## Photon blockade under weak drive: three states and five

### Premises and conventions

A cavity mode $a$ is driven by a laser of frequency $\omega_L$. All Hamiltonians are divided by $\hbar$ and written in the frame rotating at $\omega_L$. The drive term is $F(a+a^\dagger)$ with $F>0$. The mode loses energy at the rate $\kappa$ into baths at zero temperature, so its amplitude decays at $\kappa/2$. The quantity sought is

$$g^{(2)}(0)=\frac{\langle a^\dagger a^\dagger a a\rangle}{\langle a^\dagger a\rangle^2}$$

in the steady state, in the limit $F\to0$ with all other rates fixed. An output port with vacuum input emits the field $a_{\rm in}+\sqrt{\kappa_o}\,a$, where $\kappa_o$ is the loss rate through that port. The vacuum part drops out of normally ordered averages and $\kappa_o$ cancels in the ratio, so the emitted light has the same $g^{(2)}(0)$.

### Why amplitudes suffice

Let $m$ and $n$ count excitations, and let the space be cut off at any finite number of at least two. Write the elements of the density matrix as $\rho_{mn}=F^{m+n}r_{mn}$. In the stationary master equation for $r_{mn}$, the drive terms that come from lower excitation numbers are of order one. The drive terms that come from higher numbers carry a factor $F^2$. So does the quantum-jump term $\kappa\,a\rho a^\dagger$, which feeds $\rho_{mn}$ from $\rho_{m+1,n+1}$.

At $F\to0$ the equations can therefore be solved upward from $r_{00}=1$. Each step has a unique solution, because every state with at least one excitation decays. The solution is a product, $\rho_{mn}=C_mC_n^*$, whose amplitudes obey the stationary Schrödinger equation of the non-Hermitian Hamiltonian

$$H_{\rm eff}=H-\tfrac{i\kappa}{2}a^\dagger a ,$$

with $C_0=1$ and with the upward drive terms alone. States above two excitations do not enter $C_1$ or $C_2$ at leading order.

### The smallest model: three states of a Kerr mode

Take

$$H=-D\,a^\dagger a+\tfrac U2\,a^\dagger a^\dagger aa+F(a+a^\dagger),$$

where $D$ is the laser frequency minus the one-photon resonance frequency. The two-photon level lies at twice the one-photon energy plus $U$. The states $|0\rangle,|1\rangle,|2\rangle$ give

$$0=-\left(D+\tfrac{i\kappa}2\right)C_1+F,$$
$$0=-(2D-U+i\kappa)\,C_2+\sqrt2\,F\,C_1 .$$

Hence

$$C_1=\frac{F}{D+i\kappa/2},\qquad C_2=\frac{F\,C_1}{\sqrt2\,(D-U/2+i\kappa/2)} .$$

At leading order $\langle a^\dagger a\rangle=|C_1|^2$ and $\langle a^\dagger a^\dagger aa\rangle=2|C_2|^2$. Therefore

$$\boxed{\,g^{(2)}(0)=\frac{2|C_2|^2}{|C_1|^4}=\frac{D^2+\kappa^2/4}{(D-U/2)^2+\kappa^2/4}\,}$$

The drive strength has cancelled. Let $U>0$. Four consequences follow.

- **On the one-photon resonance**, $D=0$, the result is $\kappa^2/(\kappa^2+U^2)$. This is blockade: the first photon enters resonantly, and the second one meets a level shifted by $U$.
- **On the two-photon resonance**, $D=U/2$, the result is $1+U^2/\kappa^2$. The light is bunched, because pairs enter resonantly while single photons do not.
- **The border** $g^{(2)}(0)=1$ lies at $D=U/4$, where numerator and denominator are equal. Antibunching requires $D<U/4$.
- **The minimum** is displaced from $D=0$. The derivative with respect to $D$ vanishes when $D^2-UD/2-\kappa^2/4=0$. The lower root is the minimum:

$$D_{\min}=\frac{U-\sqrt{U^2+4\kappa^2}}4,\qquad g^{(2)}_{\min}=\frac{\sqrt{U^2+4\kappa^2}-U}{\sqrt{U^2+4\kappa^2}+U}.$$

### One atom: five states of the Jaynes–Cummings ladder

Now let the nonlinearity come from one two-level atom with lowering operator $\sigma$, resonant with the cavity at $\omega_0$. Its upper level decays at the rate $\gamma$, and there is no further dephasing. With $\Delta=\omega_L-\omega_0$,

$$H=-\Delta(a^\dagger a+\sigma^\dagger\sigma)+g(a^\dagger\sigma+a\sigma^\dagger)+F(a+a^\dagger),$$

and $H_{\rm eff}$ gains the term $-\tfrac{i\gamma}2\sigma^\dagger\sigma$. Without drive and loss, the levels with $n\ge1$ excitations lie at $n\omega_0\pm g\sqrt n$. A laser on the lower vacuum Rabi level has $\Delta=-g$. Two of its photons carry $2\omega_0-2g$, and the nearest two-excitation level lies at $2\omega_0-\sqrt2\,g$. The mismatch of the pair is

$$U_{\rm JC}=(2-\sqrt2)\,g .$$

To obtain $g^{(2)}(0)$ itself, set $\alpha=\Delta+i\kappa/2$ and $\beta=\Delta+i\gamma/2$. The states are $|g,0\rangle$, $|g,1\rangle$, $|e,0\rangle$, $|g,2\rangle$ and $|e,1\rangle$, where the letter names the atomic level and the number counts photons. The one-excitation equations are

$$0=-\alpha C_{g1}+gC_{e0}+F,\qquad 0=-\beta C_{e0}+gC_{g1},$$

so that $C_{e0}=gC_{g1}/\beta$ and $C_{g1}=F\beta/(\alpha\beta-g^2)$. The two-excitation equations are

$$0=-2\alpha C_{g2}+\sqrt2\,gC_{e1}+\sqrt2\,FC_{g1},$$
$$0=-(\alpha+\beta)C_{e1}+\sqrt2\,gC_{g2}+FC_{e0}.$$

Elimination of $C_{e1}$ and $C_{e0}$ gives

$$C_{g2}=\frac{F\,C_{g1}}{\sqrt2}\;\frac{\beta(\alpha+\beta)+g^2}{\beta\,[\alpha(\alpha+\beta)-g^2]} .$$

The state $|e,1\rangle$ holds one photon and does not contribute to $\langle a^\dagger a^\dagger aa\rangle$. Hence

$$\boxed{\,g^{(2)}(0)=\frac{|\beta(\alpha+\beta)+g^2|^2\;|\alpha\beta-g^2|^2}{|\beta|^4\;|\alpha(\alpha+\beta)-g^2|^2}\,}$$

For $g=0$ this equals 1, the value for coherent light.

### Can the ladder be replaced by a Kerr mode?

The natural translation measures the detuning from the lower Rabi level, $D=\Delta+g$, and sets $U=U_{\rm JC}$. The loss rate follows from the one-excitation block of $H_{\rm eff}$. At $\Delta=0$ and without drive its eigenvalues are

$$\lambda_\pm=-\tfrac i4(\kappa+\gamma)\pm\sqrt{g^2-\tfrac1{16}(\kappa-\gamma)^2}.$$

For $g>|\kappa-\gamma|/4$ both states lose energy at the rate $\Gamma=(\kappa+\gamma)/2$, which takes the place of $\kappa$ in the Kerr formula.

Compare the two results at $\Delta=-g$ for $\kappa,\gamma\ll g$. There $|\alpha\beta-g^2|\to g(\kappa+\gamma)/2$, while $\beta(\alpha+\beta)+g^2\to3g^2$ and $\alpha(\alpha+\beta)-g^2\to g^2$. This gives

$$g^{(2)}_{\rm JC}\to\frac{9(\kappa+\gamma)^2}{4g^2}=\frac{9\,\Gamma^2}{g^2},\qquad g^{(2)}_{\rm Kerr}\to\frac{\Gamma^2}{U_{\rm JC}^2}=\frac{\Gamma^2}{(2-\sqrt2)^2g^2}.$$

Both fall as $(\Gamma/g)^2$, but their ratio is $9(2-\sqrt2)^2=54-36\sqrt2$, or 3.09. The level mismatch fixes the scaling and leaves the prefactor open.

The prefactor comes from the composition of the states. Let $|1_-\rangle=(|g,1\rangle-|e,0\rangle)/\sqrt2$ and $|2_\pm\rangle=(|g,2\rangle\pm|e,1\rangle)/\sqrt2$. The drive has the matrix elements

$$\langle2_\mp|a^\dagger|1_-\rangle=\frac{\sqrt2\pm1}2,$$

and the two levels are detuned from the laser pair by $(2\mp\sqrt2)g$. Both levels contain $|g,2\rangle$ with amplitude $1/\sqrt2$, so their contributions add:

$$C_{g2}\to-\frac{F\,C_{1_-}}{2\sqrt2\,g}\left[\frac{\sqrt2+1}{2-\sqrt2}+\frac{\sqrt2-1}{2+\sqrt2}\right]=-\frac{3F\,C_{1_-}}{2g}.$$

With $C_{g1}\to C_{1_-}/\sqrt2$ and $|C_{1_-}|^2\to2F^2/\Gamma^2$, the value $9\Gamma^2/g^2$ returns. If the nearer level $|2_-\rangle$ is kept alone, the ratio to the Kerr value is $(\sqrt2+1)^2/2$, or 2.91. The far level $|2_+\rangle$ supplies the rest.

### Numbers

Consider a cavity with one $^{87}$Rb atom, reduced to two levels. The given data are $g/2\pi=$ 20 MHz and the half-widths $\kappa/4\pi=$ 2 MHz and $\gamma/4\pi=$ 3 MHz. The full energy decay rates are thus $\kappa/2\pi=$ 4.0 MHz and $\gamma/2\pi=$ 6.0 MHz. The Kerr translation has $\Gamma/2\pi=$ 5.0 MHz and $U_{\rm JC}/2\pi=$ 11.7 MHz. Both formulas depend on ratios of rates, so the factors $2\pi$ cancel.

| Laser position | Kerr, three states | Jaynes–Cummings, five states |
|---|---|---|
| Lower Rabi level, $\Delta=-g$ | 0.154 | 0.472 |
| Two-photon resonance, $\Delta=-g/\sqrt2$ | 6.49 | 42.7 |

The two models agree on the sign of the effect: antibunching in the first row and bunching in the second. They disagree on its size. On the Rabi level the five-state value is larger than the Kerr value by the factor 3.07. The Kerr minimum, 0.136, lies at $D/2\pi=$ −0.922 MHz.

The laser detuning $\Delta$, in units of $g$, is varied in both weak-drive formulas, with $g/2\pi=$ 20 MHz, $\kappa/2\pi=$ 4.0 MHz and $\gamma/2\pi=$ 6.0 MHz held fixed. The five-state curve lies above the Kerr curve throughout the range shown and crosses $g^{(2)}(0)=1$ closer to the lower Rabi level. Between the two crossings the models therefore disagree even on the sign of the effect: the Kerr mode gives antibunching and the atom gives bunching.

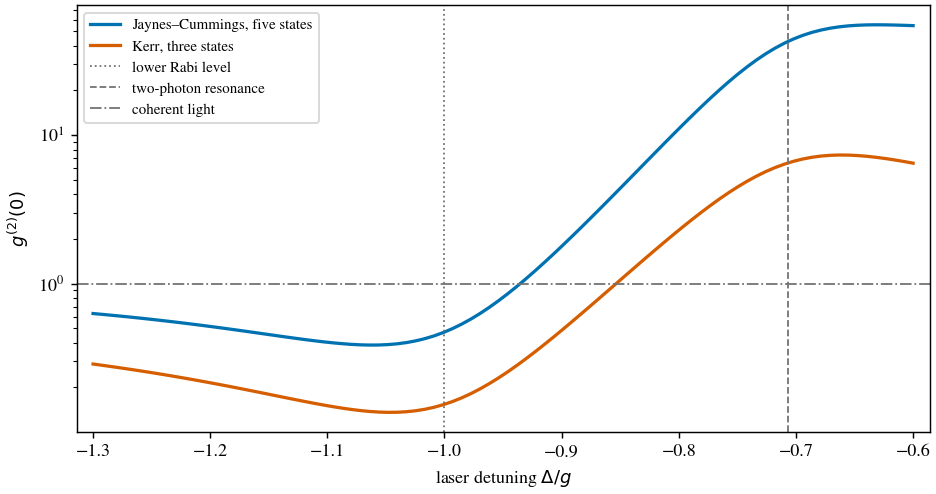

The weak-drive step can be tested at finite drive. For an assumed $F=$ 0.01 $\Gamma$, the stationary density matrix of the three-state Kerr master equation at $D=0$, with the jump term included, gives $g^{(2)}(0)=$ 0.1542. The leading-order formula gives 0.1541. For the atom at the same drive and $\Delta=-g$, the amplitude equations with up to two photons and either atomic state, with the downward drive terms kept, give 0.4724. The five-state formula gives 0.4724.

The three-state model thus contains the blockade mechanism and solves the Kerr mode at leading order in the drive. For an atom, the mismatch $(2-\sqrt2)g$ locates the two-photon level, and the five-state formula gives the photon statistics.